\section*{Gauge transformation with non-local pseudopotentials and hybrid exchange}

\paragraph{Conventions.}
Hartree atomic units, electron charge $-1$, $\mathbf p=-i\nabla$. The nuclei are fixed. The field is uniform in space, $\mathbf E(t)=-\dot{\mathbf A}(t)$, and $\mathbf A=0$ before it is switched on. The system is finite and closed-shell: $N$ electrons occupy $N/2$ orthonormal orbitals, which decay fast enough for all moments below to exist. The basis is complete. Write $\mathbf s=\mathbf r-\mathbf r'$ and
\begin{equation}
\gamma(\mathbf r,\mathbf r')=\sum_{n\ \mathrm{occ}}\psi_n(\mathbf r)\psi_n^*(\mathbf r'),\qquad
\langle O\rangle=2\,\mathrm{Tr}\,\gamma O .
\end{equation}
The Kohn--Sham equations in the length gauge are
\begin{equation}\label{eq:length}
i\partial_t\psi_n^L=(H_0+\mathbf E\cdot\mathbf r)\psi_n^L,\qquad
H_0=\tfrac12\mathbf p^2+V_{\rm loc}+V_{\rm nl}.
\end{equation}
$V_{\rm loc}$ is multiplicative and a functional of the instantaneous density $2\gamma(\mathbf r,\mathbf r)$. $V_{\rm nl}$ has a Hermitian kernel $V(\mathbf r,\mathbf r')$, which in Problems 1--4 is real and independent of the orbitals. The ground-state orbitals are real, so their density matrix $\gamma_0$ is real and symmetric; $\langle\cdots\rangle_0$ is taken with $\gamma_0$.

\subsection*{Problem 1. From length gauge to velocity gauge}
Put $\psi^L_n=U\psi^V_n$ with $U=e^{i\mathbf A\cdot\mathbf r}$. Find the Hamiltonian for $\psi^V_n$. What becomes of a separable term $h|g\rangle\langle g|$?

\paragraph{Solution.}
Since $\dot{\mathbf A}=-\mathbf E$,
\begin{equation}
i\partial_t\psi^L_n=U\,(\mathbf E\cdot\mathbf r+i\partial_t)\,\psi^V_n .
\end{equation}
The first term cancels the field term of \eqref{eq:length}, leaving $i\partial_t\psi_n^V=H_V\psi_n^V$ with $H_V=U^\dagger H_0U$. The product rule gives $U^\dagger\mathbf pU=\mathbf p+\mathbf A$. The density is the same in both gauges and $V_{\rm loc}$ commutes with $U$. Hence
\begin{equation}\label{eq:HV}
H_V=\tfrac12(\mathbf p+\mathbf A)^2+V_{\rm loc}+V_{\rm nl}(\mathbf A),\qquad
V_{\rm nl}(\mathbf A)=e^{-i\mathbf A\cdot\mathbf r}V_{\rm nl}\,e^{i\mathbf A\cdot\mathbf r}.
\end{equation}
The left exponential acts at $\mathbf r$ and the right one at $\mathbf r'$, so the kernel is
\begin{equation}\label{eq:kernel}
V_{\mathbf A}(\mathbf r,\mathbf r')=e^{-i\mathbf A\cdot\mathbf s}\,V(\mathbf r,\mathbf r').
\end{equation}
A separable term stays separable, with $g$ replaced by $e^{-i\mathbf A\cdot\mathbf r}g$. A constant phase cancels between ket and bra, so $\mathbf r$ may be measured from the atom that carries the projector.

\subsection*{Problem 2. The velocity}
Find the operator $\mathbf v$ for which $\mathbf J\equiv d\langle\mathbf r\rangle/dt=\langle\mathbf v\rangle$ in the velocity gauge. Show that $\mathbf J$ is the same in both gauges.

\paragraph{Solution.}
All orbitals evolve with the same Hermitian $H_V$, so Ehrenfest's theorem gives $\mathbf v=i[H_V,\mathbf r]$. The kinetic term contributes $\mathbf p+\mathbf A$, and $V_{\rm loc}$ commutes with $\mathbf r$:
\begin{equation}\label{eq:v}
\mathbf v=\mathbf p+\mathbf A+i[V_{\rm nl}(\mathbf A),\mathbf r].
\end{equation}
The commutator $[V,\mathbf r]$ multiplies the kernel of $V$ by $-\mathbf s$. The last term of \eqref{eq:v} therefore has the kernel
\begin{equation}\label{eq:vkernel}
-i\,\mathbf s\,e^{-i\mathbf A\cdot\mathbf s}\,V(\mathbf r,\mathbf r')
=\frac{\partial V_{\mathbf A}(\mathbf r,\mathbf r')}{\partial\mathbf A},
\end{equation}
and $\mathbf v=\partial H_V/\partial\mathbf A$ at fixed $V_{\rm loc}$. In the length gauge the velocity is $\mathbf v_L=\mathbf p+i[V_{\rm nl},\mathbf r]$. Because $U$ commutes with $\mathbf r$, we have $\mathbf v=U^\dagger\mathbf v_LU$. Also $\gamma_V=U^\dagger\gamma_LU$, so the two traces agree.

\subsection*{Problem 3. Sum rule for a frozen Hamiltonian}
Freeze $H_0$ at the ground state, with $H_0\psi_n=\epsilon_n\psi_n$. A transition from occupied $n$ to empty $l$, polarised along $x$, has the oscillator strength $f_{ln}=4(\epsilon_l-\epsilon_n)|x_{ln}|^2$, both spins included. Sum these strengths, continuum included. Evaluate the non-local part for $h|g\rangle\langle g|$ with real $g$.

\paragraph{Solution.}
Insert the complete set of eigenstates into $[x,[H_0,x]]=2xH_0x-x^2H_0-H_0x^2$:
\begin{equation}
\langle n|[x,[H_0,x]]|n\rangle=2\sum_{l}(\epsilon_l-\epsilon_n)|x_{ln}|^2 .
\end{equation}
Sum over occupied $n$ and multiply by 2 for spin. Terms with $l$ occupied are antisymmetric in $l,n$ and cancel in pairs, so $\sum f_{ln}=\langle[x,[H_0,x]]\rangle_0$. The kinetic term gives $[x,-ip_x]=1$ per electron and $V_{\rm loc}$ gives zero. Thus
\begin{equation}\label{eq:frozen}
S_x^{\rm fr}\equiv\sum f_{ln}=N+\Delta_x[V_{\rm nl}],
\end{equation}
\begin{equation}\label{eq:Delta}
\Delta_x[V]\equiv\langle[x,[V,x]]\rangle_0
=-2\iint s_x^2\,V(\mathbf r,\mathbf r')\,\gamma_0(\mathbf r,\mathbf r')\,d^3r\,d^3r' .
\end{equation}
The other directions follow by replacing $x$. For the separable term, expand $s_x^2=x^2-2xx'+x'^2$:
\begin{equation}\label{eq:sep}
\Delta_x=4h\sum_{n\ \mathrm{occ}}\bigl(m_1^2-m_0m_2\bigr)_n,\qquad
m_k=\int g\,x^k\,\psi_n\,d^3r .
\end{equation}
Equation \eqref{eq:Delta} contains coordinate differences, so the origin of $x$ in \eqref{eq:sep} is arbitrary.

\subsection*{Problem 4. Sum rule from a kick}
Now let $V_{\rm loc}$ follow the density. Apply $\mathbf E=\kappa\,\delta(t)\,\mathbf e_x$ to a stable ground state, with real excitation energies $\Omega_I$. The self-consistent oscillator strengths $f_I$ are defined by the induced dipole to first order in $\kappa$:
\begin{equation}\label{eq:dipole}
-\delta\langle x\rangle(t)=\kappa\sum_I f_I\,\frac{\sin\Omega_It}{\Omega_I},\qquad t>0 .
\end{equation}
Find $S_x=\sum_If_I$ from the first instant of the propagation.

\paragraph{Solution.}
Differentiating \eqref{eq:dipole} at $t=0^+$ gives
\begin{equation}\label{eq:slope}
S_x=-\lim_{\kappa\to0}\frac{J_x(0^+)}{\kappa}.
\end{equation}
The vector potential jumps from $0$ to $-\kappa\mathbf e_x$. Then $H_V$ has a step but no delta function in time, the orbitals $\psi^V_n$ are continuous, and $\gamma_V(0^+)=\gamma_0$. Real orbitals have $\langle\mathbf p\rangle_0=0$. In \eqref{eq:vkernel} the part odd in $\mathbf s$ integrates to zero against the symmetric $\gamma_0$, which leaves
\begin{equation}\label{eq:kick}
J_x(0^+)=-N\kappa+2\iint s_x\sin(\kappa s_x)\,V(\mathbf r,\mathbf r')\,\gamma_0(\mathbf r,\mathbf r')\,d^3r\,d^3r' .
\end{equation}
Expand the sine and compare with \eqref{eq:Delta}:
\begin{equation}\label{eq:sum}
S_x=N+\langle[x,[V_{\rm nl},x]]\rangle_0 .
\end{equation}
For an orbital-independent $V_{\rm nl}$ this equals $S_x^{\rm fr}$. The response of $V_{\rm loc}$ leaves the sum unchanged because $V_{\rm loc}$ is absent from $\mathbf v$.

\subsection*{Problem 5. Hybrid exchange}
Let $V_{\rm nl}=V_{\rm ps}+V_X[\gamma]$, where $V_{\rm ps}$ is a fixed real non-local pseudopotential and
\begin{equation}\label{eq:fock}
V_X[\gamma](\mathbf r,\mathbf r')=-a\,\frac{\gamma(\mathbf r,\mathbf r')}{|\mathbf s|},\qquad 0<a\le1,
\end{equation}
is a fraction $a$ of Fock exchange, built from the instantaneous orbitals. The rest of exchange and correlation is in $V_{\rm loc}$. Find $H_V$, $\mathbf J$ and $S_x$.

\paragraph{Solution.}
The steps of Problems 1 and 2 hold at each instant for any Hermitian kernel. By \eqref{eq:kernel}, the length-gauge operator $V_X[\gamma_L]$ acquires the factor $e^{-i\mathbf A\cdot\mathbf s}$. The density matrix acquires the same factor, $\gamma_V=e^{-i\mathbf A\cdot\mathbf s}\gamma_L$. Therefore
\begin{equation}
U^\dagger V_X[\gamma_L]\,U=V_X[\gamma_V].
\end{equation}
Exchange built from velocity-gauge orbitals already contains its phase:
\begin{equation}\label{eq:Hhyb}
H_V=\tfrac12(\mathbf p+\mathbf A)^2+V_{\rm loc}+V_{\rm ps}(\mathbf A)+V_X[\gamma_V].
\end{equation}
The velocity operator contains $i[V_X[\gamma_V],\mathbf r]$. Summed over the occupied orbitals, this term gives
\begin{equation}
\langle i[V_X[\gamma_V],\mathbf r]\rangle
=2ia\iint\frac{\mathbf s}{|\mathbf s|}\,|\gamma_V(\mathbf r,\mathbf r')|^2\,d^3r\,d^3r'=0,
\end{equation}
since the integrand is odd under $\mathbf r\leftrightarrow\mathbf r'$. At all times and for any field strength, then,
\begin{equation}\label{eq:Jhyb}
\mathbf J=\langle\mathbf p+\mathbf A+i[V_{\rm ps}(\mathbf A),\mathbf r]\rangle .
\end{equation}
The argument of Problem 4, applied to \eqref{eq:Jhyb}, gives
\begin{equation}\label{eq:Shyb}
S_x=N+\Delta_x[V_{\rm ps}] .
\end{equation}

\subsection*{Problem 6. Frozen against self-consistent exchange}
(a) Find $S_x^{\rm fr}$ for the orbital transitions of the hybrid Hamiltonian. (b) Identify the term that removes the difference from \eqref{eq:Shyb}. (c) What does \eqref{eq:slope} return if $V_X[\gamma_V]$ is given the phase \eqref{eq:kernel} a second time?

\paragraph{Solution.}
(a) The frozen operator $V_X[\gamma_0]$ is a fixed real kernel, so \eqref{eq:frozen} applies:
\begin{equation}\label{eq:DX}
S_x^{\rm fr}=S_x+\Delta_x[V_X],\qquad
\Delta_x[V_X]=2a\iint\frac{s_x^2}{|\mathbf s|}\,\gamma_0(\mathbf r,\mathbf r')^2\,d^3r\,d^3r'>0 .
\end{equation}
The frozen sum exceeds the self-consistent one.

(b) In the length gauge the kick produces $\gamma_L(0^+)=e^{-i\kappa x}\gamma_0e^{i\kappa x}$. With exchange frozen, the exchange part of $J_x(0^+)$ is $-\kappa\Delta_x[V_X]$ to first order, by \eqref{eq:kick}. But the operator itself changes by $\delta V_X=-i\kappa[x,V_X[\gamma_0]]$, which adds
\begin{equation}
\langle i[\delta V_X,x]\rangle_0=\kappa\,\langle[[x,V_X],x]\rangle_0=+\kappa\,\Delta_x[V_X].
\end{equation}
The response of the exchange operator cancels the frozen contribution.

(c) At $t=0^+$ we have $\gamma_V=\gamma_0$, so the doubly phased kernel is $e^{i\kappa s_x}V_X[\gamma_0](\mathbf r,\mathbf r')$. This is the transformed frozen kernel. The initial rate of change of the dipole then yields $S_x^{\rm fr}$, too large by $\Delta_x[V_X]$.

\subsection*{Problem 7. A model of C$_2$H$_2$: the pseudopotential term}
Treat the process gas acetylene with four valence electrons per carbon atom and one per hydrogen atom, $N=10$. The following geometry, functions and parameters are assumed, and all numerical results are the model's.

The molecule lies along $z$, with the carbon atoms at $z=\pm d$, $d=1.1$ bohr. The hydrogen pseudopotentials are local. Each carbon atom carries one projector:
\begin{equation}
V_{\rm ps}=h\sum_\pm|g_\pm\rangle\langle g_\pm|,\qquad
g_\pm=(\pi\lambda^2)^{-3/4}e^{-|\mathbf r\mp d\,\mathbf e_z|^2/2\lambda^2},
\end{equation}
with $h=10$ hartree and $\lambda=0.3$ bohr. Replace $\gamma_0$ by the density matrix of five oscillator orbitals $\chi_{n_x}(x;b)\chi_{n_y}(y;b)\chi_{n_z}(z;c)$, with $b=1.2$ bohr and $c=1.8$ bohr. The triples $(n_xn_yn_z)$ are $(000)$, $(001)$, $(002)$ for three $\sigma$ orbitals and $(100)$, $(010)$ for two $\pi$ orbitals. Here
\begin{equation}
\chi_n(x;\ell)=\frac{P_n\,e^{-x^2/2\ell^2}}{(\pi\ell^2)^{1/4}},\qquad
P_0=1,\quad P_1=\frac{\sqrt2\,x}{\ell},\quad P_2=\frac{2x^2/\ell^2-1}{\sqrt2}.
\end{equation}
Compute $\Delta_z[V_{\rm ps}]$ and $\Delta_x[V_{\rm ps}]$.

\paragraph{Solution.}
The moments in \eqref{eq:sep} factorise into one-dimensional integrals. A normalised projector factor centred at $x_0$, multiplied by $\chi_0$, is $o_\ell$ times a Gaussian of unit area, mean $\bar x$ and variance $\tau_\ell$:
\begin{equation}
\bar x=\frac{x_0\ell^2}{\ell^2+\lambda^2},\qquad
\tau_\ell=\frac{\ell^2\lambda^2}{\ell^2+\lambda^2},\qquad
o_\ell^2=\frac{2\ell\lambda}{\ell^2+\lambda^2}\,e^{-x_0^2/(\ell^2+\lambda^2)} .
\end{equation}
Take $x_0=0$ for $\ell=b$ and $x_0=\pm d$ for $\ell=c$. Measure the moments from $\bar x$ and put $\bar P=P(\bar x)+\tau_\ell P''/2$. For polynomials of degree at most two,
\begin{equation}
m_0=o_\ell\bar P,\qquad m_1=o_\ell\tau_\ell P'(\bar x),\qquad m_2=o_\ell\tau_\ell(\bar P+\tau_\ell P'').
\end{equation}
With $\nu=dc/(c^2+\lambda^2)$ and $\theta=\tau_c/c^2$, the axial sums over the three $\sigma$ orbitals are
\begin{equation}
\Lambda\equiv\sum\bar P^2=1+2\nu^2+\tfrac12(2\nu^2+2\theta-1)^2,\qquad
\sum\bigl(P'^2-\bar PP''\bigr)=\frac{4(1+\nu^2-\theta)}{c^2}.
\end{equation}
The $\pi$ orbitals are odd in $x$ or $y$ and drop out of $\Delta_z$. The orbital $(100)$ enters $\Delta_x$ through $m_1$. The two carbon atoms contribute equally, so
\begin{equation}
\Delta_z[V_{\rm ps}]=8h\,o_b^4o_c^2\,\tau_c\bigl[4\theta(1+\nu^2-\theta)-\Lambda\bigr]=-0.557,
\end{equation}
\begin{equation}
\Delta_x[V_{\rm ps}]=8h\,o_b^4o_c^2\,\tau_b\bigl[2\tau_b/b^2-\Lambda\bigr]=-0.548.
\end{equation}

\subsection*{Problem 8. The model of C$_2$H$_2$ with hybrid exchange}
Add exchange with an assumed fraction $a=0.25$. Compute $\Delta_z[V_X]$, $\Delta_x[V_X]$ and both kinds of sum. For a kick along the axis, find the error in \eqref{eq:slope} caused by omitting the commutator from \eqref{eq:Jhyb}, and that caused by phasing the exchange twice.

\paragraph{Solution.}
Use scaled coordinates $(\xi,\eta,\zeta)=(x/b,y/b,z/c)$. Let $(X,Y,Z)$ be the midpoint and $\mathbf u$ the difference of the two scaled points, with $q^2=u_x^2+u_y^2$ and $w=u_z$. Summing the five orbitals gives
\begin{equation}
\gamma_0=\frac{\Pi\,e^{-X^2-Y^2-Z^2-u^2/4}}{\pi^{3/2}b^2c},
\end{equation}
\begin{equation}
\begin{aligned}
\Pi&=1+2(\xi\xi'+\eta\eta'+\zeta\zeta')+\tfrac12(2\zeta^2-1)(2\zeta'^2-1)\\
&=\tfrac32+2(X^2+Y^2)+2Z^4-Z^2w^2-\tfrac12q^2-w^2+\tfrac18w^4 .
\end{aligned}
\end{equation}
In $\gamma_0^2$ each midpoint coordinate has a Gaussian weight of variance $1/4$. The average of $\Pi^2$ is its squared mean plus its variance:
\begin{equation}
M=\bigl(\tfrac{23}{8}-\tfrac12q^2-\tfrac54w^2+\tfrac18w^4\bigr)^2+\tfrac52-\tfrac34w^2+\tfrac18w^4 .
\end{equation}
Integration over the midpoint thus turns $\gamma_0^2\,d^3r\,d^3r'$ into $(2\pi)^{-3/2}e^{-u^2/2}M\,d^3u$.

Put $w=u\mu$ and $q^2=u^2(1-\mu^2)$. Then $|\mathbf s|=uL$ with $L=\sqrt{b^2(1-\mu^2)+c^2\mu^2}$, and $s_z^2=c^2u^2\mu^2$. The azimuthal average of $s_x^2$ is $b^2u^2(1-\mu^2)/2$. With $\int_0^\infty u^{2k+3}e^{-u^2/2}du=2^{k+1}(k+1)!$ the radial integral is
\begin{equation}
W(\mu)=\int_0^\infty u^3e^{-u^2/2}M\,du
=\tfrac{337}{32}-\tfrac92\mu^2+\tfrac{39}{2}\mu^4-72\mu^6+60\mu^8 .
\end{equation}
Equation \eqref{eq:DX} reduces to one quadrature for each direction:
\begin{equation}
\Delta_z[V_X]=\frac{4a}{\sqrt{2\pi}}\int_0^1\frac{c^2\mu^2}{L}\,W\,d\mu=2.363,
\end{equation}
\begin{equation}
\Delta_x[V_X]=\frac{4a}{\sqrt{2\pi}}\int_0^1\frac{b^2(1-\mu^2)}{2L}\,W\,d\mu=1.417.
\end{equation}
Axial symmetry makes $y$ equivalent to $x$. Equations \eqref{eq:Shyb} and \eqref{eq:DX} give the sums:

\begin{center}
\begin{tabular}{lcc}
 & self-consistent, $S$ & frozen, $S^{\rm fr}$\\
\hline
along the axis & $9.44$ & $11.81$\\
across the axis & $9.45$ & $10.87$\\
orientational average & $9.45$ & $11.18$
\end{tabular}
\end{center}

In both directions the projectors lower the self-consistent sum below $N$, while frozen exchange raises the sum over orbital transitions above $N$.

The self-consistent sums stay flat, and almost coincide, when plotted against the exchange fraction $a$ with the projectors and the orbitals held fixed ($b=1.2$ bohr, $c=1.8$ bohr). The frozen sums start from the same values at $a=0$ and rise linearly, passing $N=10$ at $a=0.059$ along the axis and at $a=0.097$ across it. The gap between each frozen line and its self-consistent partner is $\Delta_z[V_X]$ or $\Delta_x[V_X]$, the amount that the response of the exchange operator cancels.

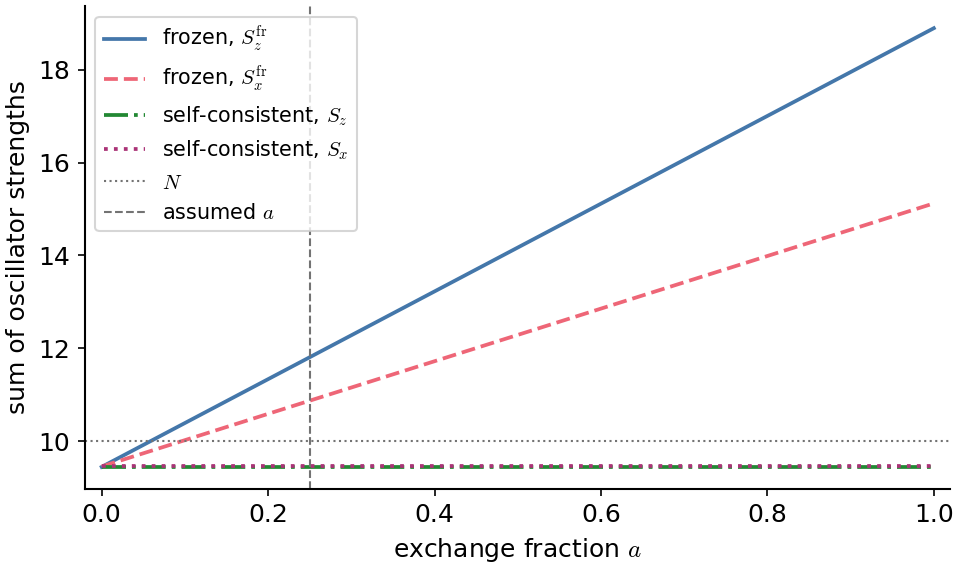

For an axial kick, omitting the commutator from \eqref{eq:Jhyb} leaves $J_z(0^+)=-N\kappa$, which overestimates $S_z$ by $5.9$\,\%. Phasing the exchange twice returns $S_z^{\rm fr}$, an overestimate of $25.0$\,\%. Propagating with \eqref{eq:Hhyb}, with the phase on the carbon projectors and exchange built from the velocity-gauge orbitals, and measuring with \eqref{eq:Jhyb} gives $J_z(0^+)=-9.44\,\kappa$ to first order in $\kappa$.